# Radial saturation in rotary spatial ALD: parallel-sided slots and wedges

## The result

A susceptor carries a wafer in a circle past a fixed TiCl₄ zone. Let $\varepsilon$ be the unfilled fraction, meaning the fraction of reactive surface sites still vacant when a point leaves the zone. For a narrow slot with parallel sides, the unfilled fractions at two radii $r_\text{in}<r_\text{out}$ obey

$$\boxed{\;\varepsilon_\text{out}=\varepsilon_\text{in}^{\,r_\text{in}/r_\text{out}}\;}$$

Since $0<\varepsilon_\text{in}<1$ and the exponent is below 1, the outer point is less saturated than the inner one. A wedge-shaped zone with its apex on the rotation axis gives the same $\varepsilon$ at every radius.

## Conventions and premises

- The susceptor turns at constant angular speed $\Omega$. The wafer is fixed to it and does not spin about its own centre.
- $r$ is the distance from the rotation axis. The wafer spans $r_\text{in}\le r\le r_\text{out}$.
- The slot has width $w<2r_\text{in}$. Its sides are parallel to a midline that passes through the rotation axis. It is long enough to cover the whole path of every wafer point between its sides.
- The precursor partial pressure $p$ and the temperature $T$ are uniform in the zone, and there is no precursor outside it.
- Every point enters the zone with all its sites vacant, so $\varepsilon=1$ at entry.
- Uptake is irreversible and first order in vacant sites (Langmuir uptake without desorption).
- "Narrow" means the leading order in $w/r$. The finite-width form is also derived below.

## Derivation 1: follow one point through the slot

This route combines the motion of a point with a rate equation.

**Step 1: dwell time.** Put the origin on the rotation axis and the $x$ axis along the slot's midline. The sides are the lines $y=\pm w/2$. A wafer point at radius $r$ has

$$y(t)=r\sin(\Omega t),$$

with $t=0$ at the midline. It is inside the slot while $|r\sin(\Omega t)|<w/2$, so it enters and leaves at the angles $\mp\arcsin(w/2r)$. The dwell time is

$$t_\text{d}(r)=\frac{2}{\Omega}\arcsin\frac{w}{2r}.$$

To leading order in $w/r$, the arcsine equals its argument:

$$t_\text{d}(r)=\frac{w}{\Omega r}.$$

This is the slot width divided by the local speed $\Omega r$.

**Step 2: uptake.** Let $\nu$ be the rate at which a vacant site is filled. It is constant because $p$ and $T$ are uniform. First-order uptake means

$$\frac{d\varepsilon}{dt}=-\nu\,\varepsilon .$$

Separate the variables and integrate from entry, where $\varepsilon=1$, to exit:

$$\int_1^{\varepsilon(r)}\frac{d\varepsilon'}{\varepsilon'}=-\nu\int_0^{t_\text{d}(r)}dt
\quad\Longrightarrow\quad
\ln\varepsilon(r)=-\nu\,t_\text{d}(r).$$

**Step 3: compare two radii.** Insert the narrow-slot dwell time:

$$\ln\varepsilon_\text{in}=-\frac{\nu w}{\Omega r_\text{in}},\qquad
\ln\varepsilon_\text{out}=-\frac{\nu w}{\Omega r_\text{out}}.$$

Divide the second equation by the first. The factors $\nu$, $w$ and $\Omega$ cancel:

$$\frac{\ln\varepsilon_\text{out}}{\ln\varepsilon_\text{in}}=\frac{r_\text{in}}{r_\text{out}}.$$

Multiplying by $\ln\varepsilon_\text{in}$ and exponentiating gives the boxed law.

**Wedge.** Let the two sides be radial lines that enclose an angle $\Phi$. Every point crosses this angle in the time $\Phi/\Omega$. Then

$$\varepsilon=e^{-\nu\Phi/\Omega},$$

which contains no $r$.

## Derivation 2: count molecular impacts on a ring

This route uses neither the dwell time of a point nor a rate equation. It balances impacts over a whole ring of the susceptor and then asks how probable it is that a site escapes reaction.

**Step 1: impacts received by a ring.** Let $J$ be the number of precursor molecules that strike unit area per unit time inside the zone. Consider the ring between $r$ and $r+dr$, and let $A(r)$ be the area of the zone that lies within radius $r$. At any moment the part of the ring under the zone has area $(dA/dr)\,dr$. During one revolution, of duration $2\pi/\Omega$, the ring therefore receives

$$J\,\frac{dA}{dr}\,dr\,\frac{2\pi}{\Omega}$$

impacts. Each element of the ring makes the same trip in one revolution, so these impacts are shared equally over the ring area $2\pi r\,dr$. The mean number of impacts per unit area in one pass is

$$D(r)=\frac{J}{\Omega r}\,\frac{dA}{dr}.$$

**Step 2: area of the slot.** A strip of the slot at height $y$ ends on the circle of radius $r$ at $x=\sqrt{r^2-y^2}$. Its inner end does not depend on $r$. Hence

$$\frac{dA}{dr}=\int_{-w/2}^{w/2}\frac{r\,dy}{\sqrt{r^2-y^2}} .$$

To leading order in $w/r$ the integrand is 1, so $dA/dr=w$ and

$$D(r)=\frac{Jw}{\Omega r}.$$

**Step 3: probability that a site stays vacant.** Give each site a capture area $a$, and let an impact on a vacant site react with probability $s$. Independent impacts at a mean number $\mu=aD(r)$ follow the Poisson distribution. A site stays vacant if every one of its $n$ impacts fails to react, which has probability $(1-s)^n$. Summing over $n$ gives

$$\varepsilon(r)=\sum_{n=0}^{\infty}e^{-\mu}\frac{\mu^n}{n!}(1-s)^n
=e^{-\mu}e^{\mu(1-s)}=e^{-s\mu}.$$

**Step 4: find the invariant.** Insert $\mu=aJw/(\Omega r)$ and raise both sides to the power $r/w$, which is a pure number:

$$\varepsilon(r)^{\,r/w}=e^{-saJ/\Omega}.$$

The right side does not depend on $r$. Therefore

$$\varepsilon_\text{out}^{\,r_\text{out}/w}=\varepsilon_\text{in}^{\,r_\text{in}/w},$$

and the power $w/r_\text{out}$ of both sides is the boxed law.

**Wedge.** For a wedge of angle $\Phi$, the zone occupies an arc of length $\Phi r$ on the circle of radius $r$, so $dA/dr=\Phi r$. The factor $r$ cancels in $D$, which leaves $D=J\Phi/\Omega$ and the same $\varepsilon$ at every radius.

## What each route assumes

Both routes use the premises listed at the start. They differ in what they add.

| | Derivation 1 | Derivation 2 |
|---|---|---|
| Geometry | Entry and exit angles of one point | Zone area under a ring, shared over one revolution |
| Chemistry | A constant filling rate $\nu$ per vacant site | Independent impacts with reaction probability $s$ on a capture area $a$ |
| Meaning of $\varepsilon$ | A continuous coverage variable | The probability that a site is vacant, equal to the expected vacant fraction |
| Mathematics | A differential equation | A Poisson sum |

Derivation 1 needs no molecular picture of $\nu$. Derivation 2 supplies one: comparing the two exponents gives $\nu=saJ$. For a Maxwellian gas of molecular mass $m$, kinetic theory gives

$$J=\frac{p}{\sqrt{2\pi m k_\text{B}T}},\qquad \nu=\frac{s\,a\,p}{\sqrt{2\pi m k_\text{B}T}} .$$

## Finite slot width

Keep the arcsine from Derivation 1 and write $u=w/2r$. The law becomes

$$\varepsilon_\text{out}=\varepsilon_\text{in}^{\,q_w},\qquad
q_w=\frac{\arcsin u_\text{out}}{\arcsin u_\text{in}} .$$

To compare $q_w$ with $q=r_\text{in}/r_\text{out}$, use

$$\frac{\arcsin u}{u}=\int_0^1\frac{dz}{\sqrt{1-u^2z^2}} .$$

The integral exceeds 1 and grows with $u$. Because $u_\text{out}<u_\text{in}$, it follows that

$$q\,\frac{u_\text{in}}{\arcsin u_\text{in}}<q_w<q .$$

The finite width therefore lowers the exponent. At a given $\varepsilon_\text{in}$, the outer unfilled fraction is above the narrow-slot value, by an amount that this bracket limits.

## Worked example: TiCl₄ on a 300 mm wafer

Take a wafer of diameter 300 mm whose centre travels at a radius of 350 mm. Its edge points lie at $r_\text{in}=$ 200 mm and $r_\text{out}=$ 500 mm, so $q=$ 0.400. The susceptor makes 1 revolution per second under one TiCl₄ slot of width 40 mm. The TiCl₄ partial pressure at the surface is 10 Pa, the temperature is 500 K and the molecular mass is 189.68 amu.

The surface is a model with an assumed reaction probability $s=$ 0.005 and an assumed capture area $a=$ 0.25 nm² per site. These values give

- an impact flux $J=$ 8.56 × 10⁴ nm⁻² s⁻¹,
- a filling rate $\nu=$ 107 s⁻¹.

For the film, assume a growth of 0.05 nm of TiO₂ per cycle when every site is filled, in proportion to the filled fraction otherwise. Assume also that the oxidant zone restores the same density of vacant sites at every radius in each revolution. After $N$ cycles the thickness is then

$$d(r)=N g_\text{s}\,[1-\varepsilon(r)],$$

where $g_\text{s}$ is the growth per cycle at full filling. The table uses the narrow-slot law and $N=$ 400. The wedge has $\Phi=w/r_\text{in}=$ 0.200 rad, which matches the slot's dwell time at the inner edge.

| Quantity | Inner edge | Wafer centre | Outer edge |
|---|---|---|---|
| Radius (mm) | 200 | 350 | 500 |
| Speed (m/s) | 1.26 | 2.20 | 3.14 |
| Slot dwell time (ms) | 31.8 | 18.2 | 12.7 |
| $\varepsilon$, slot | 0.0332 | 0.143 | 0.256 |
| $\varepsilon$, wedge | 0.0332 | 0.0332 | 0.0332 |
| Thickness, slot (nm) | 19.3 | 17.1 | 14.9 |
| Thickness, wedge (nm) | 19.3 | 19.3 | 19.3 |

The law reproduces the last slot entry from the first: 0.0332 raised to the power 0.400 is 0.256.

For this geometry the finite-width exponent is $q_w=$ 0.39944, compared with $q=$ 0.40000.

## Consequences for design

### Rotation speed does not change the exponent

The speed $\Omega$, the pressure and the slot width all enter through the inner dose $\nu t_\text{d}(r_\text{in})=-\ln\varepsilon_\text{in}$. They move $\varepsilon_\text{in}$ and $\varepsilon_\text{out}$ together along the curve $\varepsilon_\text{out}=\varepsilon_\text{in}^{\,q}$.

The gap between the edges, $G=\varepsilon_\text{in}^{\,q}-\varepsilon_\text{in}$, vanishes at both ends of this curve: for no dose ($\varepsilon_\text{in}=1$) and for complete saturation ($\varepsilon_\text{in}\to0$). Its derivative with respect to $\varepsilon_\text{in}$ is zero when

$$q\,\varepsilon_\text{in}^{\,q-1}=1\quad\Longrightarrow\quad \varepsilon_\text{in}^{*}=q^{1/(1-q)} .$$

The second derivative, $q(q-1)\varepsilon_\text{in}^{\,q-2}$, is negative, so this point is the maximum. There $(\varepsilon_\text{in}^{*})^q=\varepsilon_\text{in}^{*}/q$, and the largest gap is

$$G^{*}=\varepsilon_\text{in}^{*}\left(\frac1q-1\right).$$

In the example, $\varepsilon_\text{in}^{*}=$ 0.217 and $G^{*}=$ 0.326. The operating point has a gap of 0.223. The dose is inversely proportional to the rotation rate, so the maximum is reached at 2.23 revolutions per second. Speeding up the susceptor towards that rate widens the gap, and slowing it down from the operating point narrows it.

The rotation rate is varied in the plot of $\varepsilon_\text{in}$, $\varepsilon_\text{out}$ and their gap $G$ from the narrow-slot law, with the edge radii fixed at 200 mm and 500 mm, the slot width at 40 mm, and the pressure, temperature and surface parameters at their values in the example. Both unfilled fractions rise with the rate, while the gap closes towards slow and fast rotation and peaks at 2.23 revolutions per second.

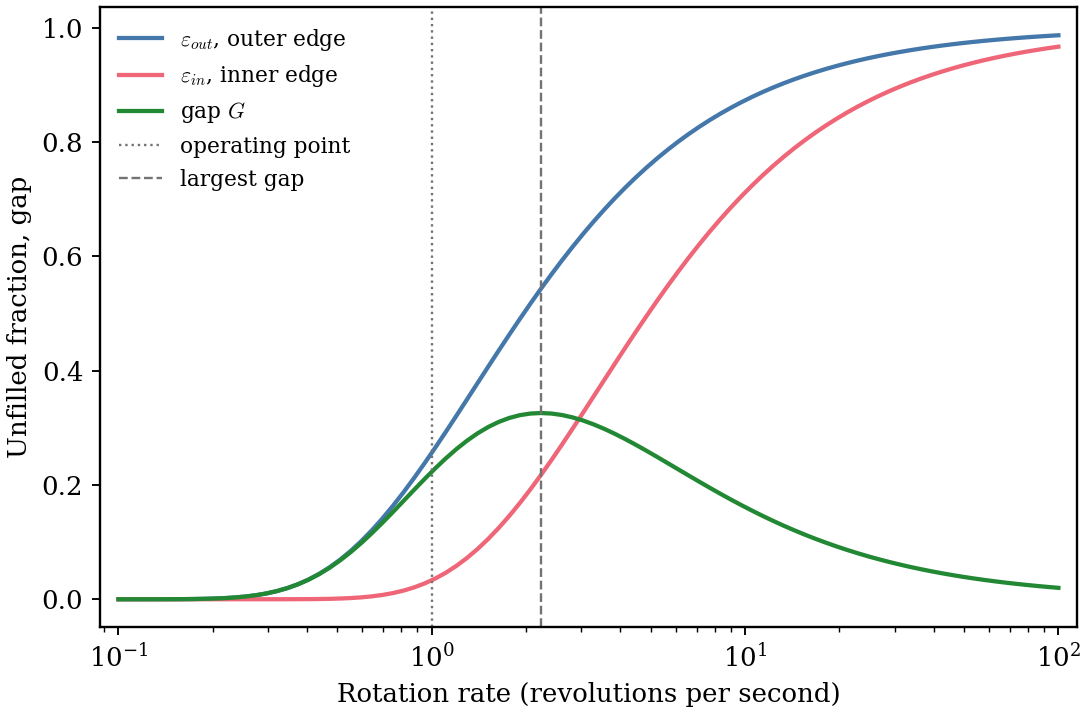

### Widening the slot overdoses the inner edge

To give the outer edge the dose that the inner edge had, widen the slot to

$$w'=w\,\frac{r_\text{out}}{r_\text{in}},$$

which is 100 mm in the example. The inner dose grows by the same factor. To leading order in $w'/r$, the inner unfilled fraction falls to $\varepsilon_\text{in}^{\,r_\text{out}/r_\text{in}}=$ 2.01 × 10⁻⁴, while the outer one becomes 0.0332.

The wedge reaches the same outer value without this extra inner dose. Its arc at the outer edge has length $\Phi r_\text{out}=w'$. Between $r_\text{in}$ and $r_\text{out}$ its area, relative to that of a rectangle of width $w'$, is

$$\frac{\tfrac12\Phi\,(r_\text{out}^2-r_\text{in}^2)}{\Phi r_\text{out}\,(r_\text{out}-r_\text{in})}
=\frac{r_\text{in}+r_\text{out}}{2r_\text{out}} .$$

This ratio is 0.700 in the example. At equal flux $J$, it is also the ratio of the impact rates over the two areas.

## Exercises

**1. Two slots in series.** A point passes two equal TiCl₄ slots before it meets the oxidant. How does the law change?

*Solution.* The second slot multiplies the remaining unfilled fraction by the same factor as the first, so the final fractions are $\varepsilon_\text{in}^2$ and $\varepsilon_\text{out}^2$. Squaring the boxed law gives $\varepsilon_\text{out}^2=(\varepsilon_\text{in}^2)^{\,r_\text{in}/r_\text{out}}$. The law keeps its form. In the example, the final fractions are 0.00110 at the inner edge and 0.0657 at the outer edge.

**2. A pressure profile across the slot.** Let the filling rate vary across a narrow slot as $\nu(y)=\nu_0(1-2|y|/w)$, equally at every radius. Does the exponent change?

*Solution.* In a narrow slot $y=\Omega r t$, so $dt=dy/(\Omega r)$. Then

$$\ln\varepsilon(r)=-\frac{1}{\Omega r}\int_{-w/2}^{w/2}\nu(y)\,dy=-\frac{\nu_0w}{2\Omega r}.$$

The dose is half that of a uniform rate $\nu_0$, but it is still proportional to $1/r$. The exponent remains $r_\text{in}/r_\text{out}$.

**3. Size of the susceptor.** At what radius $R_\text{c}$ must the centre of the same wafer travel to raise the exponent to 0.8?

*Solution.* With wafer radius $\rho$,

$$q=\frac{R_\text{c}-\rho}{R_\text{c}+\rho}\quad\Longrightarrow\quad R_\text{c}=\rho\,\frac{1+q}{1-q}.$$

This gives $R_\text{c}=$ 1350 mm. As $R_\text{c}/\rho$ grows, $q$ tends to 1 and the two edges approach equal saturation.